Dear colleague,

In a symmetric dimer with one harmonic mode per monomer, the lower excited potential sheet has two minima if and only if the excitonic coupling is smaller in magnitude than the relaxation energy of one monomer. The splitting that you would read between the two vibronic origins is smaller than the electronic splitting on both sides of this threshold. I derive both statements from five premises.

## Premises and Hamiltonian

1. The dimer consists of two identical monomers that a twofold symmetry operation exchanges. I keep three orthonormal electronic states: the symmetric ground state $|g\rangle$, and the states $|1\rangle$ and $|2\rangle$ in which monomer 1 or monomer 2 is excited. They do not depend on the nuclear coordinates, and $|2\rangle$ is defined as the image of $|1\rangle$ under the exchange.
2. Each monomer has one harmonic mode, with the same angular frequency $\omega$ in its ground and excited states. The coordinates $q_1,q_2$ and momenta $p_1,p_2$ are dimensionless, with $[q_m,p_n]=i\delta_{mn}$, and $q_2$ is the image of $q_1$. The two modes are not coupled in the ground state.
3. Exciting a monomer shifts the minimum of its own mode by $d>0$ and leaves the other mode unchanged. The monomer's Huang–Rhys factor is $S=d^2/2$, and its relaxation energy is $\lambda=S\hbar\omega$.
4. The excitonic coupling $J=\langle1|H|2\rangle$ is real and independent of the coordinates; its sign refers to the phase convention of premise 1. The Hamiltonian does not connect $|g\rangle$ with the excited states, and the dimer is isolated.
5. Absorption starts from the vibrational ground level of $|g\rangle$. The transition dipoles $\boldsymbol\mu_1$ and $\boldsymbol\mu_2$ of the monomers do not depend on the coordinates (the Condon approximation).

In the electronic ground state the vibrational Hamiltonian is

$$H_g=\frac{\hbar\omega}{2}\left(p_1^2+q_1^2+p_2^2+q_2^2\right),$$

with lowest level $\hbar\omega$. Let $E_0$ be the 0–0 transition energy of a monomer in the dimer at $J=0$. By premise 3 the potential of excited monomer $n$ is

$$E_0+\frac{\hbar\omega}{2}(q_n-d)^2=E_0+\lambda+\frac{\hbar\omega}{2}q_n^2-\hbar\omega\sqrt{2S}\,q_n .$$

Its vertical absorption energy, at $q_n=0$, is $E_0+\lambda$, and its vertical emission energy, at $q_n=d$, is $E_0-\lambda$. Their difference $2\lambda$ is what I call the monomer's Stokes shift.

With the Pauli operators $\sigma_z=|1\rangle\langle1|-|2\rangle\langle2|$ and $\sigma_x=|1\rangle\langle2|+|2\rangle\langle1|$, the Hamiltonian of the singly excited dimer is

$$H=H_g+E_0+\lambda-\hbar\omega\sqrt{2S}\,\big(q_1|1\rangle\langle1|+q_2|2\rangle\langle2|\big)+J\sigma_x . \tag{1}$$

With the nuclei held at $q_1=q_2=0$, the electronic energies are $E_0+\lambda\pm J$. I call their separation $2|J|$ the electronic splitting.

## The symmetric mode separates

Introduce

$$q_\pm=\frac{q_1\pm q_2}{\sqrt2},\qquad p_\pm=\frac{p_1\pm p_2}{\sqrt2}.$$

The transformation is orthogonal, so it preserves the commutators and the form of $H_g$. The projectors on $|1\rangle$ and $|2\rangle$ are $(1+\sigma_z)/2$ and $(1-\sigma_z)/2$, which gives

$$q_1|1\rangle\langle1|+q_2|2\rangle\langle2|=\frac{q_1+q_2}{2}+\frac{q_1-q_2}{2}\sigma_z=\frac{q_++q_-\sigma_z}{\sqrt2}.$$

The vibronic term of (1) is therefore $-\hbar\omega\sqrt S\,(q_++q_-\sigma_z)$. The force on $q_+$ is the same whichever monomer is excited, and I absorb it by completing the square:

$$\frac{\hbar\omega}{2}q_+^2-\hbar\omega\sqrt S\,q_+=\frac{\hbar\omega}{2}\left(q_+-\sqrt S\right)^2-\frac\lambda2 .$$

Writing $q$ and $p$ for $q_-$ and $p_-$ from here on, I obtain

$$H=E_0+\frac\lambda2+H_s+H_a, \tag{2}$$

$$H_s=\frac{\hbar\omega}{2}\left[p_+^2+\left(q_+-\sqrt S\right)^2\right],$$

$$H_a=\frac{\hbar\omega}{2}\left(p^2+q^2\right)-\hbar\omega\sqrt S\,q\,\sigma_z+J\sigma_x . \tag{3}$$

The operator $H_s$ contains neither $q$ nor an electronic operator, so it commutes with $H_a$. The eigenstates of $H$ can thus be taken as products, and the energies add.

The symmetric mode is a harmonic oscillator with levels $(k+\tfrac12)\hbar\omega$, $k=0,1,2,\dots$, displaced by $\sqrt S$. A Huang–Rhys factor is half the squared displacement, so **the symmetric mode has the Huang–Rhys factor $S/2$, whatever the value of $J$**. Let $\chi_n$ denote the normalised eigenfunctions of the undisplaced oscillator. The initial function $\chi_0(q_+)$ is a coherent state of the displaced oscillator with mean quantum number $S/2$, so the Franck–Condon factors form the Poisson distribution

$$F_k=\left|\int\chi_k\!\left(q_+-\sqrt S\right)\chi_0(q_+)\,dq_+\right|^2=e^{-S/2}\,\frac{(S/2)^k}{k!}. \tag{4}$$

This mode supplies the relaxation energy $\lambda/2$, and all dependence on $J$ resides in $H_a$.

## The two sheets and the localisation threshold

I define the adiabatic sheets as the eigenvalues of $H_a$ at fixed $q$ with the kinetic energy omitted, and I take $J\ne0$. The electronic part of (3) is the traceless matrix $B=-\hbar\omega\sqrt S\,q\,\sigma_z+J\sigma_x$. Since $\sigma_x$ and $\sigma_z$ anticommute and each squares to one, $B^2=\rho^2$ with

$$\rho(q)=\sqrt{J^2+S(\hbar\omega)^2q^2}.$$

The eigenvalues of $B$ are $\pm\rho$, and the upper and lower sheets are

$$V_U(q)=\frac{\hbar\omega}{2}q^2+\rho(q),\qquad V_L(q)=\frac{\hbar\omega}{2}q^2-\rho(q). \tag{5}$$

Both terms of $V_U$ increase with $|q|$, so the upper sheet has a single minimum, at $q=0$. For the lower sheet I use $S(\hbar\omega)^2=\lambda\hbar\omega$, which gives $d\rho/dq=\lambda\hbar\omega q/\rho$ and $d(q/\rho)/dq=J^2/\rho^3$. Hence

$$V_L'=\hbar\omega\,q\left(1-\frac\lambda\rho\right),\qquad V_L''=\hbar\omega\left(1-\frac{\lambda J^2}{\rho^3}\right). \tag{6}$$

The stationary points are $q=0$ and any solutions of $\rho(q)=\lambda$. As $|q|$ grows from zero, $\rho$ rises monotonically and without bound from $|J|$. There are therefore three cases.

- For $|J|>\lambda$ the bracket in $V_L'$ is positive everywhere. The single minimum lies at $q=0$ and has the curvature $\hbar\omega(1-\lambda/|J|)$.
- For $|J|=\lambda$ the bracket is positive for $q\ne0$, so the minimum is still single. Its curvature vanishes, and expanding the root gives $V_L=-\lambda+(\hbar\omega)^2q^4/(8\lambda)+O(q^6)$.
- For $|J|<\lambda$ the curvature at $q=0$ is negative, and $\rho=\lambda$ is reached once on each side of that maximum.

**The lower sheet is thus a double well if and only if**

$$|J|<\lambda=S\hbar\omega . \tag{7}$$

In spectroscopic terms, the electronic splitting must be smaller than the monomer's Stokes shift.

Solving $J^2+\lambda\hbar\omega q^2=\lambda^2$ places the two stationary points at $\pm q_0$, with

$$q_0=\sqrt{S\left(1-\frac{J^2}{\lambda^2}\right)} . \tag{8}$$

By (6) their curvature is $\hbar\omega(1-J^2/\lambda^2)$, which is positive, so they are minima. Their energy is

$$V_L(q_0)=\frac{\lambda^2-J^2}{2\lambda}-\lambda=-\frac{\lambda^2+J^2}{2\lambda}.$$

The maximum between them has $V_L(0)=-|J|$, and the barrier is the difference:

$$E_b=\frac{\lambda^2+J^2}{2\lambda}-|J|=\frac{(\lambda-|J|)^2}{2\lambda}. \tag{9}$$

It tends to $\lambda/2$ as $J\to0$ and closes quadratically at the threshold.

To see where the excitation sits, use the projector $(1-B/\rho)/2$ on the lower electronic state. Its trace with $\sigma_z$ is the population of monomer 1 minus that of monomer 2, namely $\hbar\omega\sqrt S\,q/\rho$. This difference vanishes at $q=0$, so a single well shares the excitation equally. At $q=+q_0$, where $\rho=\lambda$, the populations are

$$w_{1}=\frac12\left(1+\sqrt{1-\frac{J^2}{\lambda^2}}\right),\qquad w_2=1-w_1, \tag{10}$$

and at $-q_0$ they are interchanged. Transforming $q_+=\sqrt S$ and $q=q_0$ back gives $q_1=w_1d$ and $q_2=w_2d$: each monomer is distorted in proportion to its share of the excitation. Condition (7) is a localisation threshold in the sense that these shares are unequal at the minima of the lower sheet.

## Exchange symmetry gives two one-dimensional equations

For the vibronic levels I return to the full operator (3), kinetic energy included, and make no adiabatic approximation. Exchanging the monomers interchanges $|1\rangle$ and $|2\rangle$, leaves $q_+$ unchanged and reverses $q$. It is represented by

$$G=\sigma_xP,\qquad (Pf)(q)=f(-q).$$

Under $G$ both $q$ and $\sigma_z$ change sign, so their product is invariant, as are $p^2+q^2$ and $\sigma_x$. Thus $G$ commutes with $H_a$. Because $G^2=1$, the eigenstates can be labelled by an exchange parity $\eta=\pm1$.

Acting on a general state $|1\rangle f_1(q)+|2\rangle f_2(q)$, the operator $G$ gives $|1\rangle f_2(-q)+|2\rangle f_1(-q)$. Parity $\eta$ therefore requires $f_2(q)=\eta f_1(-q)$, and one normalised function $\phi$ fixes the whole state:

$$\Psi_\eta=\frac{1}{\sqrt2}\Big[\,|1\rangle\,\phi(q)+\eta\,|2\rangle\,\phi(-q)\Big]. \tag{11}$$

Insert this in $H_a\Psi_\eta=\varepsilon\Psi_\eta$. The component along $|1\rangle$ reads

$$\left[\frac{\hbar\omega}{2}\left(p^2+q^2\right)-\hbar\omega\sqrt S\,q\right]\phi(q)+\eta J\,\phi(-q)=\varepsilon\,\phi(q). \tag{12}$$

The component along $|2\rangle$ turns into the same equation when $q$ is replaced by $-q$ and the result is multiplied by $\eta$. **The two cases $\eta=\pm1$ of (12) are the Fulton–Gouterman equations**, two independent vibrational problems in one coordinate. They are the eigenvalue problems of $K(\eta J)$, where

$$K(x)=\frac{\hbar\omega}{2}\left(p^2+q^2\right)-\hbar\omega\sqrt S\,q+xP .$$

I number their solutions $\phi_{\eta\nu}$ and $\varepsilon_{\eta\nu}$ by $\nu=0,1,2,\dots$ in order of increasing energy.

To solve them, expand $\phi=\sum_nc_n\chi_n$ with real coefficients. The relations $P\chi_n=(-1)^n\chi_n$ and $q\chi_n=(\sqrt n\,\chi_{n-1}+\sqrt{n+1}\,\chi_{n+1})/\sqrt2$ turn (12) into the tridiagonal problem

$$\Big[\big(n+\tfrac12\big)\hbar\omega+(-1)^n\eta J-\varepsilon\Big]c_n=\hbar\omega\sqrt{\frac S2}\,\Big(\sqrt n\,c_{n-1}+\sqrt{n+1}\,c_{n+1}\Big). \tag{13}$$

Since $S>0$, this recurrence determines every coefficient from $c_0$ at a given $\varepsilon$. The levels of one parity are consequently nondegenerate.

## What the absorption spectrum contains

Subtracting the initial energy $\hbar\omega$ from the eigenvalues of (2) gives the line positions

$$E_{\eta\nu k}=E_0+\frac\lambda2+\left(k-\tfrac12\right)\hbar\omega+\varepsilon_{\eta\nu}. \tag{14}$$

By premise 5 the absorbing part of the dipole operator is $\boldsymbol\mu_1|1\rangle\langle g|+\boldsymbol\mu_2|2\rangle\langle g|$. The initial function $\chi_0(q)$ is even, so $\phi(q)$ and $\phi(-q)$ have the same overlap $c_0$ with it. The squared transition dipole of a line is then

$$D_{\eta\nu k}=\tfrac12\left|\boldsymbol\mu_1+\eta\boldsymbol\mu_2\right|^2\left(c_0^{\eta\nu}\right)^2F_k . \tag{15}$$

Every level of (12) thus carries the same progression (4) in the symmetric mode.

Within one parity, completeness gives $\sum_\nu(c_0^{\eta\nu})^2=1$ and

$$\sum_\nu\left(c_0^{\eta\nu}\right)^2\varepsilon_{\eta\nu}=\langle\chi_0|K(\eta J)|\chi_0\rangle=\frac{\hbar\omega}{2}+\eta J .$$

Together with $\sum_kkF_k=S/2$, this puts the mean of the energies (14), weighted by $(c_0^{\eta\nu})^2F_k$, at $E_0+\lambda+\eta J$. The centres of gravity of the two bands are therefore separated by the full electronic splitting $2|J|$.

At $J=0$, equation (12) describes an oscillator displaced by $\sqrt S$, so $(c_0^{\eta\nu})^2=F_\nu$. The lines with $\nu+k=m$ then coincide, and the binomial theorem sums their weights to $\sum_{k=0}^mF_kF_{m-k}=e^{-S}S^m/m!$. The two modes together restore the monomer's progression.

## The splitting of the origins is quenched

I call the two lines with $\nu=k=0$ the vibronic origins. If $u(x)$ is the lowest eigenvalue of $K(x)$, then $\varepsilon_{\eta0}=u(\eta J)$, and their splitting is

$$\Delta=u(|J|)-u(-|J|). \tag{16}$$

First, $\Delta\ge0$. Take the real ground function $\phi$ of $K(|J|)$ and use $|\phi|$ as a trial function for $K(-|J|)$. The kinetic and potential terms are unchanged, while

$$-\int|\phi(q)|\,|\phi(-q)|\,dq\le\int\phi(q)\,\phi(-q)\,dq .$$

The variational principle then gives $u(-|J|)\le u(|J|)$, so the lowest level has $\eta=-\operatorname{sign}J$.

Second, $\Delta$ has no singularity at the threshold. The operator $P$ is bounded and $u(x)$ is an isolated, nondegenerate eigenvalue, so by the Kato–Rellich theorem of analytic perturbation theory $u(x)$ is analytic for all real $x$, including $x=\pm\lambda$.

Third, $\Delta<2|J|$. The Hellmann–Feynman theorem gives $du/dx=\langle P\rangle_x$, the mean parity in the ground state of $K(x)$, and hence

$$\Delta=\int_{-|J|}^{|J|}\langle P\rangle_x\,dx . \tag{17}$$

The eigenvalues of $P$ are $\pm1$, so $\langle P\rangle_x\le1$, with equality for an even $\phi$ and no other. For an even $\phi$, every term of (12) would be even except the odd term in $q\phi$, which would have to vanish by itself. That is impossible for $S>0$ and a normalised $\phi$. The integrand is therefore less than one, which proves the quenching for every $J\ne0$.

For weak coupling I evaluate the integrand at $x=0$, where $\phi=\pi^{-1/4}e^{-(q-\sqrt S)^2/2}$:

$$\langle P\rangle_0=\frac1{\sqrt\pi}\int e^{-(q-\sqrt S)^2/2}\,e^{-(q+\sqrt S)^2/2}\,dq=e^{-S}.$$

The term of $\langle P\rangle_x$ linear in $x$ drops out of the symmetric integral (17). For $J\to0$ at fixed $S$ and $\omega$, this leaves

$$\Delta=2|J|\,e^{-S}+O(|J|^3). \tag{18}$$

The quenching factor is the 0–0 Franck–Condon factor of the monomer. It contains $S$ rather than $S/2$ in the exponent because it is the overlap of two Gaussians a distance $2\sqrt S$ apart.

Finally, each state (11) has population one half on each monomer, even when the sheet is a double well. Unequal populations arise in a superposition of the two origin states. From (11), $\sigma_z$ has no diagonal elements in these states, and its element between them is $s=\int\phi_{+0}\,\phi_{-0}\,dq$, which I make non-negative by the choice of signs. If you prepare $(\Psi_{+0}+\Psi_{-0})/\sqrt2$, the population difference evolves as

$$\langle\sigma_z\rangle(t)=s\cos\frac{\Delta\,t}{\hbar}, \tag{19}$$

so for $\Delta>0$ the excess passes to the other monomer in the time $\tau=\pi\hbar/\Delta$.

The separation, the threshold, the barrier and equations (12), (16) and (19) hold under premises 1–4 for any $S>0$ and $J\ne0$, with (8)–(10) restricted to $|J|<\lambda$. The intensities need premise 5 as well.

## Numerical illustration: a model of the 2-pyridone dimer

I model the dimer as two identical chromophores, assumed to be exchanged by inversion, each with one effective mode. Quoting energies as wavenumbers, I assume a vibrational quantum $\hbar\omega$ of 800 cm⁻¹, a Huang–Rhys factor $S$ of 3 and a positive coupling $J$ of 500 cm⁻¹. The numbers that follow belong to this model and are not values for the real molecule.

The symmetric mode has a Huang–Rhys factor of 1.5. The relaxation energy is 2400 cm⁻¹, so $J/\lambda$ is 0.208 and the lower sheet is a double well. By (8) and (9), $q_0$ is 1.69 and the barrier is 752 cm⁻¹. At either minimum, (10) puts a fraction 0.989 of the excitation on one monomer.

I diagonalise (13) with 30 oscillator functions for each parity; enlarging the basis to 40 changes $\Delta$ by less than one part in a million. The levels $\varepsilon_{-0}$ and $\varepsilon_{+0}$ lie 360 and 415 cm⁻¹ above the bottom of the wells, both below the top of the barrier. By (14), the origins lie 91.8 and 37.2 cm⁻¹ below $E_0$.

The electronic splitting of 1000 cm⁻¹ is thus quenched to a splitting $\Delta$ of **54.6 cm⁻¹**, a fraction 0.0546 of it. The leading term of (18) gives 49.8 cm⁻¹. The population difference (19) oscillates with an amplitude of 0.952 and reverses in 0.306 ps.

Inversion reverses a dipole, so $\boldsymbol\mu_2=-\boldsymbol\mu_1$ in the convention of premise 1. By (15), you would see the lower origin, with $\eta=-1$, in electric-dipole absorption, while the upper origin is forbidden. The allowed origin carries a fraction 0.0840 of the whole band strength, against 0.0498 for the 0–0 line of the monomer.

To carry the same model through the threshold, I keep $S$ and $\hbar\omega$ fixed and raise the coupling to the assumed values $\lambda/2$, $\lambda$ and $2\lambda$:

| $J$ (cm⁻¹) | $J/\lambda$ | $E_b$ (cm⁻¹) | $\Delta$ from (13) (cm⁻¹) | $2Je^{-S}$ (cm⁻¹) | $\Delta/2J$ |
|---|---|---|---|---|---|
| 500 | 0.208 | 752 | 54.6 | 49.8 | 0.0546 |
| 1200 | 1/2 | 300 | 169 | 119 | 0.0704 |
| 2400 | 1 | single well | 382 | 239 | 0.0796 |
| 4800 | 2 | single well | 583 | 478 | 0.0608 |

In every row $\Delta$ is less than a tenth of the electronic splitting, including the two rows with a single well. A strongly quenched splitting therefore does not by itself tell you that the lower sheet is a double well; that is decided by comparing $|J|$ with $S\hbar\omega$.

The plot below follows $\Delta$ from (13) as a function of $J$ on logarithmic axes, together with the electronic splitting $2J$ and the leading term of (18), with $S$ held at 3 and $\hbar\omega$ at 800 cm⁻¹. You can see that $\Delta$ passes smoothly through the threshold at 2400 cm⁻¹, where the two wells merge, and stays more than an order of magnitude below $2J$ on both sides. It follows $2Je^{-S}$ at weak coupling, lies above that line around the threshold, and flattens at strong coupling.

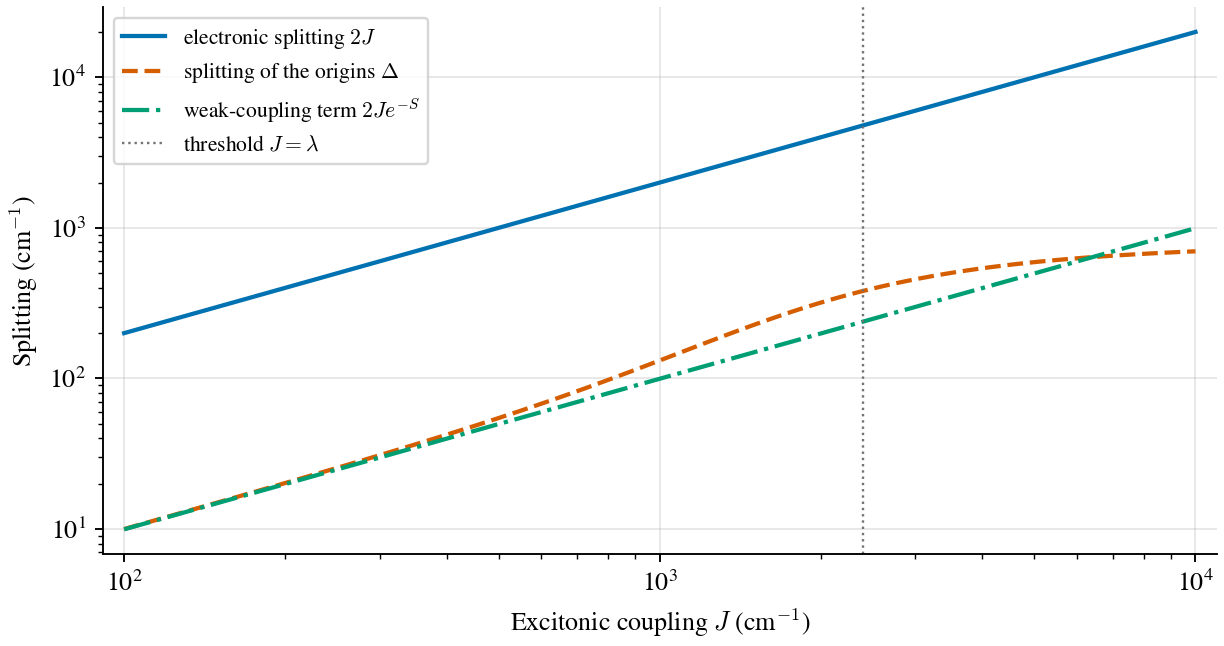

